# Which ions can a mass-analysing magnet tell apart?

## 1. Premises and conventions

An ion has mass $m$ and charge $q>0$, and its mass-to-charge ratio is

$$\mu=\frac{m}{q}.$$

The derivation rests on these premises.

- The ion is a point particle at non-relativistic speed. The only force on it is the Lorentz force.
- The fields $\mathbf E(\mathbf r)$ and $\mathbf B(\mathbf r)$ are prescribed: they do not depend on which ion is present. They are static and, in the region of flight, continuously differentiable.
- The ion neither collides, nor changes its charge, nor breaks up on the way.
- A *static filter* consists of such fields together with fixed walls and slits. An ion is lost when its path meets a wall and is transmitted otherwise.

SI units are used throughout, so $\mu$ is in kg/C.

## 2. Equal ratio, equal start

Newton's second law with the Lorentz force reads

$$m\,\frac{d\mathbf v}{dt}=q\left[\mathbf E(\mathbf r)+\mathbf v\times\mathbf B(\mathbf r)\right],\qquad \frac{d\mathbf r}{dt}=\mathbf v .$$

> **Predict.** Divide the first equation by $q$. How many properties of the ion are left in the problem?

One is left:

$$\mu\,\frac{d\mathbf v}{dt}=\mathbf E(\mathbf r)+\mathbf v\times\mathbf B(\mathbf r). \tag{1}$$

Take two ions with the same $\mu$ that start at the same point $\mathbf r_0$ with the same velocity vector $\mathbf v_0$. They obey the same differential equation with the same initial values. The right-hand side is continuously differentiable in $\mathbf r$ and $\mathbf v$, so the uniqueness theorem for ordinary differential equations applies, and the two solutions coincide.

The ions need not start at the same moment. Because the fields are static, time does not appear explicitly in (1), and a later start shifts the solution in time without changing its path.

Identical paths meet the same walls, so both ions are transmitted or both are lost. Now let two species of equal $\mu$ enter with the same distribution of starting points and velocities. Each starting condition has the same fate for both species, hence the transmitted fractions are equal. The number ratio of the species behind the filter equals the number ratio in front of it:

> **Result A.** Ions with equal $m/q$, equal starting point and equal starting velocity follow identical paths in any prescribed static electric and magnetic fields. No static filter separates them.

Equal velocity means equal direction and equal speed. For ions of equal $\mu$, the speeds are equal when both ions start from rest and fall through the same voltage $V$. Energy conservation gives $\tfrac12mv^2=qV$, so

$$v=\sqrt{\frac{2V}{\mu}}, \tag{2}$$

and equal $\mu$ gives equal speed.

## 3. Unequal ratios: which field does the work?

Let the ratios now be $\mu_1$ and $\mu_2$, with $\mu_1\ne\mu_2$. Both ions have passed the same voltage $V$, and they enter the filter at the same point in the same direction $\mathbf n$. By (2) their speeds differ.

> **Predict.** Switch the magnetic field off. Do the two ions separate in an electrostatic deflector?

To decide, measure time in a unit that depends on the ion, $t=\sqrt{\mu}\,\tau$. Then

$$\frac{d\mathbf r}{dt}=\frac{1}{\sqrt\mu}\frac{d\mathbf r}{d\tau},\qquad \frac{d^2\mathbf r}{dt^2}=\frac1\mu\frac{d^2\mathbf r}{d\tau^2},$$

and (1) becomes

$$\frac{d^2\mathbf r}{d\tau^2}=\mathbf E(\mathbf r)+\frac{1}{\sqrt\mu}\,\frac{d\mathbf r}{d\tau}\times\mathbf B(\mathbf r). \tag{3}$$

The initial condition changes as well. With (2),

$$\left.\frac{d\mathbf r}{d\tau}\right|_0=\sqrt\mu\,v\,\mathbf n=\sqrt{2V}\,\mathbf n,$$

which is the same for both ions.

For $\mathbf B=0$ the ratio $\mu$ has disappeared from the equation and from the initial condition. The paths are identical, although the ions travel along them at different speeds. The answer is therefore no: after acceleration through a common voltage, static electric fields alone do not separate ions of different $\mu$.

With a magnetic field present, $\mu$ enters (3) through the combination $\mathbf B/\sqrt\mu$. The magnetic field is what makes mass analysis possible here.

## 4. The half-turn magnet

Take a uniform field $\mathbf B=B\,\hat{\mathbf z}$ in the region $y\ge0$, with $\mathbf E=0$. An ion starts on the line $y=0$ at $x=u$ and moves in the $+y$ direction. Equation (1) gives

$$\mu\,\dot v_x=v_yB,\qquad \mu\,\dot v_y=-v_xB .$$

With $\omega=B/\mu$, the solution that starts along $+y$ is

$$v_x=v\sin\omega t,\qquad v_y=v\cos\omega t .$$

Integration gives $y=(v/\omega)\sin\omega t$, which returns to zero at $\omega t=\pi$. At that moment

$$x=u+\int_0^{\pi/\omega}v\sin\omega t\,dt=u+\frac{2v}{\omega}=u+2\rho,$$

where the radius of the path follows from (2):

$$\rho=\frac{v}{\omega}=\frac{\mu v}{B}=\frac{\sqrt{2\mu V}}{B}. \tag{4}$$

> **Predict.** The radius grows as $\sqrt\mu$. If $\mu$ rises by a small fraction $\varepsilon$, by what fraction of $\rho$ does the landing point move?

Let $\mu_1$ belong to the wanted ion and let $\mu_2>\mu_1$ belong to a heavier neighbour. Their landing points, for the same $u$, are separated by

$$d=2(\rho_2-\rho_1)=2\rho_1\left(\sqrt{\frac{\mu_2}{\mu_1}}-1\right). \tag{5}$$

With $\mu_2=\mu_1(1+\varepsilon)$, the ratio $d/(\varepsilon\rho_1)$ tends to 1 as $\varepsilon\to0$. The square root halves the fractional change, and the landing point at a full diameter doubles it again. To leading order the shift is the fraction $\varepsilon$ of the radius.

## 5. From a shift to a separation

A shift separates two beams when it moves one of them completely out of the exit slit. Let the entrance slit have width $s$, so that $u$ runs from $-s/2$ to $s/2$, and let all ions enter along $+y$. Each species then lands in a strip of the same width $s$, displaced by its own $2\rho$. The exit slit, also of width $s$, is placed exactly over the strip of the wanted ion.

> **Predict.** How large must $d$ be if every wanted ion is to pass and the neighbour is to be rejected?

The two strips have equal width and are displaced by $d$. They have no common interval when

$$d\ge s. \tag{6}$$

For $d<s$ they overlap over a length $s-d$. If the neighbour fills the entrance slit uniformly, its transmitted fraction is

$$T=1-\frac ds\qquad(0\le d\le s). \tag{7}$$

As $\mu_2\to\mu_1$, (5) gives $d\to0$ and (7) gives $T\to1$. This agrees with Result A.

Now find the smallest difference that this magnet separates. Insert (5) into (6) with $\mu_2=\mu_1+\delta\mu$ and take the equality:

$$\sqrt{1+\frac{\delta\mu}{\mu_1}}=1+\frac{s}{2\rho_1}.$$

Squaring gives

$$\frac{\delta\mu}{\mu_1}=\frac{s}{\rho_1}+\frac{s^2}{4\rho_1^2}. \tag{8}$$

## 6. The required resolving power

The resolving power of an analyser tuned to $\mu_1$ is defined here as

$$\mathcal R=\frac{\mu_1}{\delta\mu},$$

where $\delta\mu$ is the threshold of separation: a neighbour is separated if its ratio differs from $\mu_1$ by $\delta\mu$ or more, and is not separated if it differs by less. A lighter neighbour has its own threshold, and the definition is then applied with that one.

> **Predict.** Two ratios $\mu_1$ and $\mu_2$ are given. What does the definition demand of $\mathcal R$?

Separation means $|\mu_1-\mu_2|\ge\delta\mu$. Both sides are positive, so taking reciprocals reverses the inequality, and multiplication by $\mu_1$ gives

$$\boxed{\;\mathcal R\ \ge\ \mathcal R_{\rm req}=\frac{\mu_1}{|\mu_1-\mu_2|}\;} \tag{9}$$

The steps can be reversed, so under this definition the condition is sufficient as well as necessary. Placing $\mu_2$ instead of $\mu_1$ in the numerator changes $\mathcal R_{\rm req}$ by exactly 1, because the two numerators differ by the denominator. As $\mu_2\to\mu_1$ the requirement grows without bound, which is Result A again.

For the half-turn magnet and a heavier neighbour, (8) supplies the resolving power that is available:

$$\mathcal R=\left(\frac{s}{\rho_1}+\frac{s^2}{4\rho_1^2}\right)^{-1}. \tag{10}$$

For $s/\rho_1\to0$ it approaches $\rho_1/s$. A larger radius or a narrower slit raises it.

## 7. What an energy spread does

So far every ion had passed exactly the voltage $V$. Suppose instead that the ions of both species carry energies per charge between $V$ and $V+W$.

> **Predict.** The radius (4) contains the product $\mu V$. Can a wanted ion of higher energy imitate the heavier neighbour?

It can. A wanted ion with energy per charge $V'$ has the radius of a neighbour at $V$ when $\mu_1V'=\mu_2V$, that is, when

$$V'-V=V\,\frac{\mu_2-\mu_1}{\mu_1}=\frac{V}{\mathcal R_{\rm req}}. \tag{11}$$

If every wanted ion is to pass and every neighbour is to be rejected, the innermost strip of the neighbour must lie beyond the outermost strip of the wanted ion:

$$2\rho(\mu_2,V)-2\rho(\mu_1,V+W)\ge s>0 .$$

By (4) this requires $\mu_2V>\mu_1(V+W)$, hence

$$W<\frac{V}{\mathcal R_{\rm req}}. \tag{12}$$

When (12) is violated, no slit width $s>0$ in this magnet achieves the separation.

## 8. Illustration: $^{30}\mathrm{SiH}^+$ in a $^{31}\mathrm P^+$ beam

Both ions carry one elementary charge and have mass number 31. The given atomic masses are 30.9737620 u for $^{31}$P, 29.9737701 u for $^{30}$Si and 1.0078250 u for $^1$H. The mass of each ion is taken as the sum of its atomic masses minus one electron mass, with the mass equivalent of chemical binding and ionisation energies left out.

> **Predict.** Will the required resolving power be nearer to 31 or to several thousand?

The ion masses are 30.973213 u for $^{31}\mathrm P^+$ and 30.981047 u for $^{30}\mathrm{SiH}^+$. They differ by 0.007833 u. The charges are equal, so the ratio of masses replaces the ratio of $\mu$ in (9):

$$\mathcal R_{\rm req}=\frac{m(\mathrm P^+)}{m(\mathrm{SiH}^+)-m(\mathrm P^+)},$$

which is 3954.

Compare this with a model half-turn magnet. Its assumed parameters are an accelerating voltage of 30 kV, a radius of 0.3 m for $^{31}\mathrm P^+$ and slits of width 1 mm. Equation (4) then sets the field to 0.463 T. The other equations give:

| Quantity | Equation | Value |
|---|---|---|
| Available resolving power | (10) | 300 |
| Shift $d$ of $^{30}\mathrm{SiH}^+$ | (5) | 0.0759 mm |
| Transmitted fraction $T$ of $^{30}\mathrm{SiH}^+$ | (7) | 0.924 |
| Upper bound on $W$ for separation | (12) | 7.59 V |

The available resolving power is below the requirement, so the model magnet does not separate $^{30}\mathrm{SiH}^+$ from $^{31}\mathrm P^+$. Bare $^{30}\mathrm{Si}^+$ lands 9.77 mm from $^{31}\mathrm P^+$, on the side of smaller radius. That is more than the slit width, so the same magnet rejects it. To reject every $^{30}\mathrm{SiH}^+$ ion at this radius while every $^{31}\mathrm P^+$ ion passes, condition (6) requires both slits to be no wider than 0.0759 mm if all ions have passed exactly the voltage $V$. If their energies are spread, (12) requires the spread in energy per charge to stay below 7.59 V.

The slit width $s$ is varied in the plot of the available resolving power (10), with the radius for $^{31}\mathrm P^+$ held at 0.3 m. The curve falls as the slits widen and crosses the level required for $^{30}\mathrm{SiH}^+$ at $s=d$, which is 0.0759 mm. At the model's slit width of 1 mm it lies well below that level.

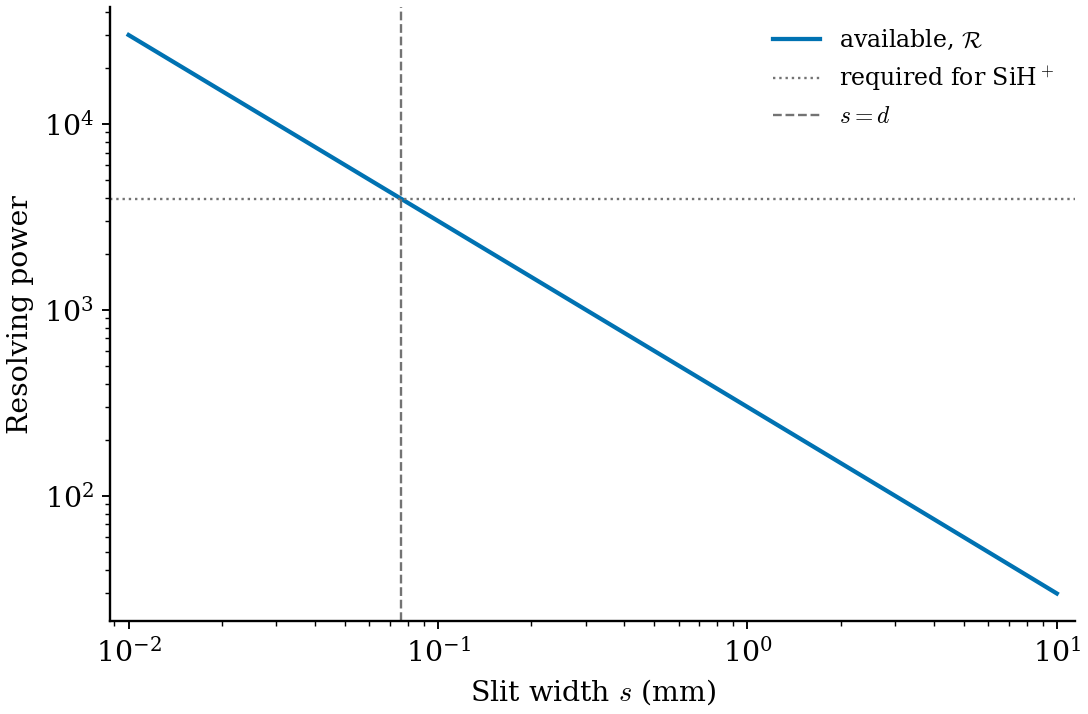

